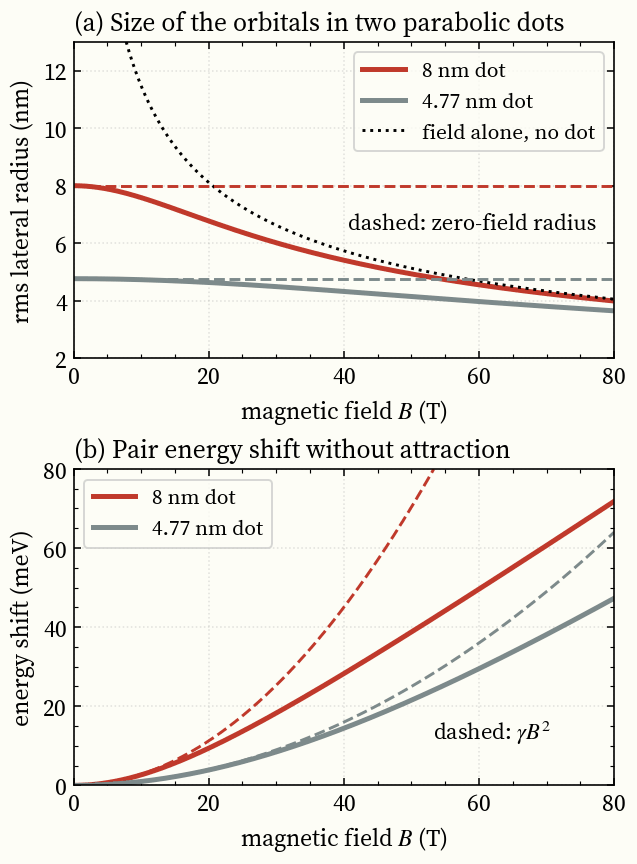

**Figure 1.** Orbital contraction and diamagnetic shift of an electron–hole pair in two circular parabolic dots, labelled by their zero-field rms lateral radius. (a) Rms distance of either carrier from the dot axis (solid), its zero-field value (dashed) and the radius set by the field alone (dotted). (b) Pair energy shift (solid) and its quadratic law $\gamma B^2$ (dashed), where $\gamma$ is the diamagnetic coefficient. Closed-form model for the $L_z=0$ ground state with equal electron and hole extents, reduced mass $\mu=0.05\,m_0$ and no electron–hole attraction; spin Zeeman terms are excluded.

## Why the quadratic diamagnetic shift disappears

### Contraction sets the slope

The quadratic shift gives way to a linear one because the orbitals contract. By the Hellmann–Feynman theorem, the slope of each solid curve in Fig. 1b follows from the radius $\rho(B)$ in Fig. 1a at the same field:

$$\frac{d\Delta E}{dB}=\frac{e^2B}{4\mu}\,\rho^2(B).$$

A frozen radius makes the slope proportional to $B$, which is the dashed parabola. The crossing of the solid red and dashed grey lines in Fig. 1a tests this relation. There the wide dot has shrunk to the zero-field size of the narrow one, so the solid red curve in Fig. 1b must run parallel to the dashed grey parabola. The vertical gap between these two curves is indeed widest at that field: it is about 12 meV at 40 T, grows up to the crossing field, and falls to about 8 meV at 80 T.

### Dot size leaves the slope but not the energy

Once the field dominates, $\rho^2\to2\hbar/(eB)$. The factor $B$ cancels, and the slope tends to $e\hbar/2\mu=1.16$ meV/T for any dot size. The red curve rises from about 50 to 72 meV between 60 and 80 T, or 1.1 meV/T, close to this limit. The grey curve is still steepening, as its distance from the dotted line in Fig. 1a requires.

The memory of the dot survives as an offset. At high field

$$\Delta E\to\frac{e\hbar}{2\mu}B-\frac{\hbar^2}{\mu l^2},$$

where $l$ is the zero-field radius. The subtracted term is the pair's zero-field confinement energy, 24 meV for the wide dot and 67 meV for the narrow one. The solid curves in Fig. 1b therefore approach parallel lines 43 meV apart; at 80 T they have opened little more than half of that separation.

These energies isolate the orbital effect and do not predict exciton lines. For a relative permittivity of 13 and a hole mass of $0.175\,m_0$, the omitted attraction in the narrow dot is 29 meV to first order, more than the hole's level spacing of 19 meV.